\section*{Question}

\textbf{How does charge stored uniformly in a cylindrical trapping layer shift the threshold voltage?}

My cell is a gate-all-around charge-trap transistor: a cylindrical channel wrapped in a tunnel oxide, a trapping layer, a blocking oxide and a metal gate. I take the stored charge to fill the trapping layer with uniform density. For a flat stack I would collapse it into a sheet at mid-thickness and divide by the capacitance between that sheet and the gate. What replaces this rule on a cylinder, and how does it follow from Gauss's law? Do the channel and the tunnel oxide enter, and may I still put the sheet halfway through the layer? How large is the shift for an HfO$_2$ trapping layer under an Al$_2$O$_3$ blocking layer?

\section*{Answer}

The method is to write the gate voltage needed to hold the channel in a given state, once with the stored charge and once without it, and to subtract. The result is Eq.~\eqref{eq:main}, and the answers about the sheet and the flat stack follow from it.

\subsection*{1. Premises and conventions}

Use SI units and let $r$ be the distance from the axis. The channel occupies $r<r_0$ and the gate begins at $r=r_3$. Between them the permittivity is
\begin{equation}
\varepsilon(r)=
\begin{cases}
\varepsilon_t, & r_0<r<r_1 \quad \text{(tunnel oxide)},\\
\varepsilon_n, & r_1<r<r_2 \quad \text{(trapping layer)},\\
\varepsilon_b, & r_2<r<r_3 \quad \text{(blocking oxide)}.
\end{cases}
\label{eq:eps}
\end{equation}
These are absolute static permittivities, $\varepsilon_i=\kappa_i\varepsilon_0$, with $\kappa_i$ the dielectric constant. The subscript $n$ marks the trapping layer, whether it is a nitride or another dielectric. The thicknesses of the outer two layers are $t_n=r_2-r_1$ and $t_b=r_3-r_2$. The elementary charge is $q>0$, and charge densities carry their sign, so trapped electrons of number density $n_t$ give $\rho=-qn_t$.

The premises are the following.
\begin{enumerate}
\item \emph{Symmetry.} The layers are coaxial, and nothing depends on the azimuth or on the position along the axis. The cell is thus treated as infinitely long, and the field is radial. The components $E$ and $D$ are counted positive outward, with $E=-d\phi/dr$.

\item \emph{Dielectrics.} Each layer is linear, isotropic and homogeneous, so $D=\varepsilon(r)E$, and its permittivity is unchanged by the stored charge. The interfaces carry no dipole sheets, so the potential $\phi$ is continuous.

\item \emph{Stored charge.} In the charged state a density $\rho(r)$ lies in $r_1<r<r_2$; in the empty state it is absent. It does not move while the threshold is read. Any other fixed charge in the dielectrics is the same in both states.

\item \emph{Gate.} The gate is an ideal conductor, with voltage $V_G=\phi(r_3)+V_0$ relative to the source. The constant $V_0$ contains the work-function difference and is the same in both states.

\item \emph{Channel.} The channel is in equilibrium with the grounded source and drain, and its state is determined by its surface potential $\psi_s=\phi(r_0)$. Its total charge per unit length, including carriers, dopants and interface states at $r_0$, is therefore a function $\Lambda(\psi_s)$, the same function in both states.

\item \emph{Threshold.} The threshold voltage $V_T$ is the gate voltage at which $\psi_s$ reaches a prescribed value $\psi_T$. The shift is $\Delta V_T=V_T(\text{charged})-V_T(\text{empty})$.
\end{enumerate}
These six premises, together with a constant $\rho$ from Section 3 onward, are the range of validity of the result.

\subsection*{2. The gate voltage from Gauss's law}

Let $\lambda(r)$ be the stored charge per unit length inside radius $r$,
\begin{equation}
\lambda(r)=\int_{r_0}^{r}2\pi s\,\rho(s)\,ds ,
\label{eq:lambda}
\end{equation}
and let $\lambda_f(r)$ be the corresponding quantity for the other fixed charge. Apply Gauss's law to a coaxial cylinder of radius $r$ and unit length, with $r_0<r<r_3$. By premise 1 no flux crosses its ends, and $D$ is constant on its curved face, so
\begin{equation}
2\pi r\,D(r)=\Lambda(\psi_s)+\lambda_f(r)+\lambda(r).
\label{eq:gauss}
\end{equation}
Polarization charge does not appear on the right, because it is contained in $D$.

Since $\phi$ is continuous, $E=D/\varepsilon$ can be integrated straight across the three layers:
\begin{equation}
\phi(r_3)=\psi_s-\int_{r_0}^{r_3}\frac{D(r)}{\varepsilon(r)}\,dr .
\label{eq:drop}
\end{equation}
Define
\begin{equation}
S(s)=\int_{s}^{r_3}\frac{dr}{2\pi\varepsilon(r)\,r}.
\label{eq:S}
\end{equation}
By Eqs.~\eqref{eq:gauss} and \eqref{eq:drop}, applied outward from radius $s$, a conducting cylinder of that radius in otherwise uncharged dielectrics lies above the gate in potential by $S(s)$ times its charge per unit length. Hence $1/S(s)$ is the capacitance per unit length between radius $s$ and the gate.

Insert Eq.~\eqref{eq:gauss} into Eq.~\eqref{eq:drop} and use premise 4:
\begin{equation}
\begin{split}
V_G={}&V_0+\psi_s-\Lambda(\psi_s)\,S(r_0)
-\int_{r_0}^{r_3}\frac{\lambda_f(r)}{2\pi\varepsilon(r)\,r}\,dr\\
&-\int_{r_0}^{r_3}\frac{\lambda(r)}{2\pi\varepsilon(r)\,r}\,dr .
\end{split}
\label{eq:VG}
\end{equation}
At threshold $\psi_s=\psi_T$ in both states. Premises 2 to 5 then make every term on the first line the same in both, and these terms cancel in the difference. The term on the second line is absent in the empty state. Moreover $\lambda(r)=0$ for $r<r_1$, so its integral starts at $r_1$:
\begin{equation}
\Delta V_T=-\int_{r_1}^{r_3}\frac{\Delta D(r)}{\varepsilon(r)}\,dr,
\qquad
\Delta D(r)=\frac{\lambda(r)}{2\pi r}.
\label{eq:general}
\end{equation}
Here $\Delta D$ is the difference in displacement between the two states at equal surface potential.

Two consequences follow. First, $\psi_T$ has dropped out, so the whole curve $V_G(\psi_s)$ is translated rigidly and the shift does not depend on which surface potential is chosen to define threshold. Second, at given $r_1$, $r_2$ and $r_3$ the shift contains neither $\Lambda$ nor $r_0$ nor $\varepsilon_t$. The channel and the tunnel oxide enter $V_T$ itself, through the first line of Eq.~\eqref{eq:VG}, but the field in them is the same at both thresholds. All the extra flux of the stored charge therefore ends on the gate.

\subsection*{3. Uniform density}

Now let $\rho$ be constant in $r_1<r<r_2$. Equation~\eqref{eq:lambda} gives $\lambda(r)=\pi\rho\,(r^2-r_1^2)$ inside the trapping layer. Beyond it, $\lambda(r)$ stays at the total stored charge per unit length,
\begin{equation}
\lambda_{\mathrm{tot}}=\pi\rho\,(r_2^2-r_1^2).
\label{eq:total}
\end{equation}
The extra displacement is then
\begin{equation}
\Delta D(r)=
\begin{cases}
\dfrac{\rho}{2}\left(r-\dfrac{r_1^2}{r}\right), & r_1<r<r_2,\\[2ex]
\dfrac{\rho\,(r_2^2-r_1^2)}{2r}, & r_2<r<r_3.
\end{cases}
\label{eq:D}
\end{equation}
It vanishes at $r_1$ and is continuous at $r_2$, as required where no sheet of charge has been added. In the trapping layer it satisfies the differential form of Gauss's law, $r^{-1}\,d(r\,\Delta D)/dr=\rho$.

The trapping layer contributes to Eq.~\eqref{eq:general} the amount
\begin{equation}
\begin{split}
\Delta V_n&=-\frac{\rho}{2\varepsilon_n}\int_{r_1}^{r_2}\left(r-\frac{r_1^2}{r}\right)dr
=-\frac{\rho}{\varepsilon_n}\,G_n,\\
G_n&=\frac{r_2^2-r_1^2}{4}-\frac{r_1^2}{2}\ln\frac{r_2}{r_1}.
\end{split}
\label{eq:Vn}
\end{equation}
The blocking oxide contributes
\begin{equation}
\begin{split}
\Delta V_b&=-\frac{\rho\,(r_2^2-r_1^2)}{2\varepsilon_b}\int_{r_2}^{r_3}\frac{dr}{r}
=-\frac{\rho}{\varepsilon_b}\,G_b,\\
G_b&=\frac{r_2^2-r_1^2}{2}\ln\frac{r_3}{r_2}.
\end{split}
\label{eq:Vb}
\end{equation}
Their sum is the threshold shift:
\begin{equation}
\boxed{\;\Delta V_T=-\rho\left\{\frac{r_2^2-r_1^2}{2\varepsilon_b}\ln\frac{r_3}{r_2}
+\frac{1}{\varepsilon_n}\left[\frac{r_2^2-r_1^2}{4}-\frac{r_1^2}{2}\ln\frac{r_2}{r_1}\right]\right\}\;}
\label{eq:main}
\end{equation}
The factors $G_n$ and $G_b$ have the dimension of area, and both are positive because they are integrals of positive functions. The shift therefore has the sign opposite to $\rho$: stored electrons raise the threshold voltage and stored holes lower it.

\subsection*{4. Where the equivalent sheet lies}

To recover a rule of the form charge over capacitance, insert Eq.~\eqref{eq:lambda} into Eq.~\eqref{eq:general} and exchange the order of the two integrations. A shell at radius $s$ is enclosed by every cylinder with $r>s$, so for fixed $s$ the variable $r$ runs from $s$ to $r_3$. That inner integral is $S(s)$, and
\begin{equation}
\Delta V_T=-\int_{r_1}^{r_2}2\pi s\,\rho\,S(s)\,ds,
\qquad
S(s)=\frac{\ln(r_2/s)}{2\pi\varepsilon_n}+\frac{\ln(r_3/r_2)}{2\pi\varepsilon_b}.
\label{eq:shells}
\end{equation}
Each shell thus contributes minus its charge divided by its own capacitance to the gate. The second term of $S$ is constant and gives $\Delta V_b$ at once. For the first term, integration by parts yields
\begin{equation}
\int_{r_1}^{r_2}s\ln\frac{r_2}{s}\,ds
=\left[\frac{s^2}{2}\ln\frac{r_2}{s}+\frac{s^2}{4}\right]_{r_1}^{r_2}=G_n ,
\label{eq:parts}
\end{equation}
which gives $\Delta V_n$ and reproduces Eq.~\eqref{eq:main}.

Within the trapping layer $S(s)$ is a linear function of $\ln s$. Its average over the charge is therefore its value at the radius $r_c$ whose logarithm is the charge-weighted mean of $\ln s$. With the normalized weight $2s\,ds/(r_2^2-r_1^2)$ and Eq.~\eqref{eq:parts},
\begin{equation}
\Delta V_T=-\lambda_{\mathrm{tot}}\,S(r_c),
\qquad
\ln\frac{r_2}{r_c}=\frac{2G_n}{r_2^2-r_1^2}
=\frac12-\frac{r_1^2}{r_2^2-r_1^2}\ln\frac{r_2}{r_1}.
\label{eq:rc}
\end{equation}
This is the cylindrical form of your rule: put the whole charge on a sheet at $r_c$ and divide by the coaxial capacitance from there to the gate.

To compare $r_c$ with the mid-radius $r_m=(r_1+r_2)/2$, set $s=r_m(1+u)$ and $\eta=t_n/(2r_m)$. Then $u$ runs from $-\eta$ to $\eta$, with $\eta<1$ because $r_1>0$, and $r_2^2-r_1^2=4\eta r_m^2$. The definition of $r_c$ becomes
\begin{equation}
\ln\frac{r_c}{r_m}=\frac{1}{2\eta}\int_{-\eta}^{\eta}(1+u)\ln(1+u)\,du .
\label{eq:mean}
\end{equation}
Multiplying the logarithmic series by $1+u$ gives
\begin{equation}
(1+u)\ln(1+u)=u+\sum_{j=2}^{\infty}\frac{(-1)^j u^j}{j(j-1)} ,
\end{equation}
which converges uniformly on the interval and may be integrated term by term. The odd powers integrate to zero, and the even powers $j=2k$ leave
\begin{equation}
\ln\frac{r_c}{r_m}=\sum_{k=1}^{\infty}\frac{\eta^{2k}}{(2k-1)\,2k\,(2k+1)}
=\frac{\eta^2}{6}+\frac{\eta^4}{60}+\dots
\label{eq:series}
\end{equation}
Every term is positive, so the equivalent sheet lies outside the mid-radius. Every denominator after the first exceeds 6, so comparison with a geometric series gives
\begin{equation}
\frac{\eta^2}{6}<\ln\frac{r_c}{r_m}<\frac{\eta^2}{6\,(1-\eta^2)}.
\label{eq:bounds}
\end{equation}

A sheet placed halfway through the layer would give $\Delta V_{\mathrm{mid}}=-\lambda_{\mathrm{tot}}S(r_m)$. Subtracting Eq.~\eqref{eq:rc}, the blocking-oxide term cancels and
\begin{equation}
|\Delta V_{\mathrm{mid}}|-|\Delta V_T|=\frac{|\lambda_{\mathrm{tot}}|}{2\pi\varepsilon_n}\ln\frac{r_c}{r_m}>0 .
\label{eq:miderror}
\end{equation}
The halfway sheet therefore overestimates the magnitude of the shift, by an amount that Eq.~\eqref{eq:bounds} bounds from both sides.

\subsection*{5. The flat stack as a limit}

Hold $t_n$ and $t_b$ fixed and let $r_1$ grow. Write the two logarithms as $\ln(1+t_n/r_1)$ and $\ln[1+t_b/(r_1+t_n)]$, use $r_2^2-r_1^2=2r_1t_n+t_n^2$, and expand in $1/r_1$. In $G_n$ the terms proportional to $r_1$ cancel, and one finds
\begin{equation}
\begin{split}
G_n&=\frac{t_n^2}{2}\left[1-\frac{t_n}{3r_1}+O(r_1^{-2})\right],\\
G_b&=t_nt_b\left[1-\frac{t_n+t_b}{2r_1}+O(r_1^{-2})\right].
\end{split}
\label{eq:expand}
\end{equation}
As $r_1\to\infty$, Eq.~\eqref{eq:main} tends to
\begin{equation}
\Delta V_{\mathrm{flat}}=-\rho\,t_n\left(\frac{t_n}{2\varepsilon_n}+\frac{t_b}{\varepsilon_b}\right).
\label{eq:flat}
\end{equation}
This is your planar rule, since $\rho t_n$ is the charge per unit area and the bracket is the inverse capacitance per unit area from mid-thickness to the gate.

The comparison can be made at any radius without expanding. Put $x=r-r_1$. In the flat limit Eq.~\eqref{eq:D} becomes $\Delta D_{\mathrm{flat}}=\rho x$ in the trapping layer and $\rho t_n$ in the blocking oxide, so at equal $x$
\begin{equation}
\frac{\Delta D}{\Delta D_{\mathrm{flat}}}=
\begin{cases}
1-\dfrac{x}{2(r_1+x)}, & 0<x<t_n,\\[2ex]
1-\dfrac{x-t_n/2}{r_1+x}, & t_n<x<t_n+t_b.
\end{cases}
\label{eq:ratio}
\end{equation}
Both ratios lie between 0 and 1, and both increase with $r_1$. By Eq.~\eqref{eq:general}, at equal $\rho$, thicknesses and permittivities the cylinder has a smaller $|\Delta V_T|$ than the flat stack, and approaches the flat value monotonically as $r_1$ grows. A thinner channel or tunnel oxide thus lowers $|\Delta V_T|$ at fixed $\rho$, $t_n$ and $t_b$, because it reduces $r_1$.

\subsection*{6. Numbers for an HfO$_2$/Al$_2$O$_3$ model stack}

Take a tunnel oxide ending at $r_1=25$~nm, a trapping layer of thickness $t_n=6$~nm and a blocking layer of thickness $t_b=10$~nm, so that $r_2=31$~nm and $r_3=41$~nm. For the layer representing HfO$_2$, assume the model values $\kappa_n=20$ and $n_t=2.0 \times 10^{19}\ \mathrm{cm^{-3}}$ of trapped electrons. For Al$_2$O$_3$, take the compiled static dielectric constant of corundum parallel to the $c$ axis, $\kappa_b=11.614$ (listed by Stokey 2021), and assume that the model shell has this value in every direction, as premise 2 requires. The results below belong to this model.

The geometric factors of Eqs.~\eqref{eq:Vn} and \eqref{eq:Vb} are
\begin{equation}
G_n=16.8\ \mathrm{nm^2},\qquad G_b=47.0\ \mathrm{nm^2}.
\end{equation}
With $\rho=-qn_t$ the two layers contribute
\begin{equation}
\Delta V_n=\frac{qn_tG_n}{\kappa_n\varepsilon_0}=0.304\ \mathrm{V},
\qquad
\Delta V_b=\frac{qn_tG_b}{\kappa_b\varepsilon_0}=1.464\ \mathrm{V},
\end{equation}
and the threshold rises by
\begin{equation}
\Delta V_T=1.77\ \mathrm{V}.
\end{equation}
The blocking layer supplies the larger part, 83\,\% of the total, and this part does not depend on the assumed $\kappa_n$.

In the sheet form of Eq.~\eqref{eq:rc}, the stored charge is $\lambda_{\mathrm{tot}}=-3.38\ \mathrm{nC/m}$, the equivalent radius is $r_c=28.05$~nm, and the capacitance to the gate is $1/S(r_c)=1.91\ \mathrm{nF/m}$, which gives the same shift. Moving the sheet to $r_m=28$~nm while keeping the coaxial capacitance overestimates the shift by 5.8~mV, according to Eq.~\eqref{eq:miderror}. Using the flat formula \eqref{eq:flat} with the same density and thicknesses makes the larger error: it gives 2.20~V, which is 24\,\% above the cylindrical value of 1.77~V.

The gap to the flat value widens steadily as the cylinder narrows, and it closes only when $r_1$ is much larger than $t_n+t_b$. The figure shows this by plotting $\Delta V_T$ of Eq.~\eqref{eq:main} and its two parts against $r_1$, with $t_n=6$~nm, $t_b=10$~nm, the trapped density and the dielectric constants held at their model values. The blocking layer supplies the larger part at every radius shown, and it also accounts for most of the dependence on $r_1$.

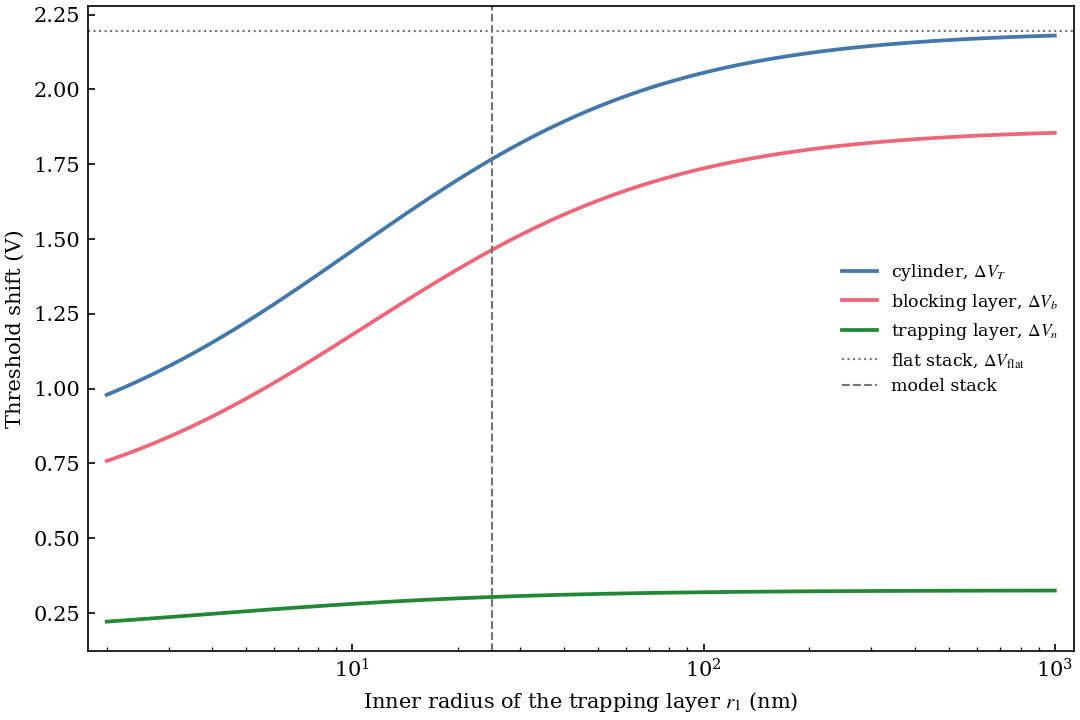

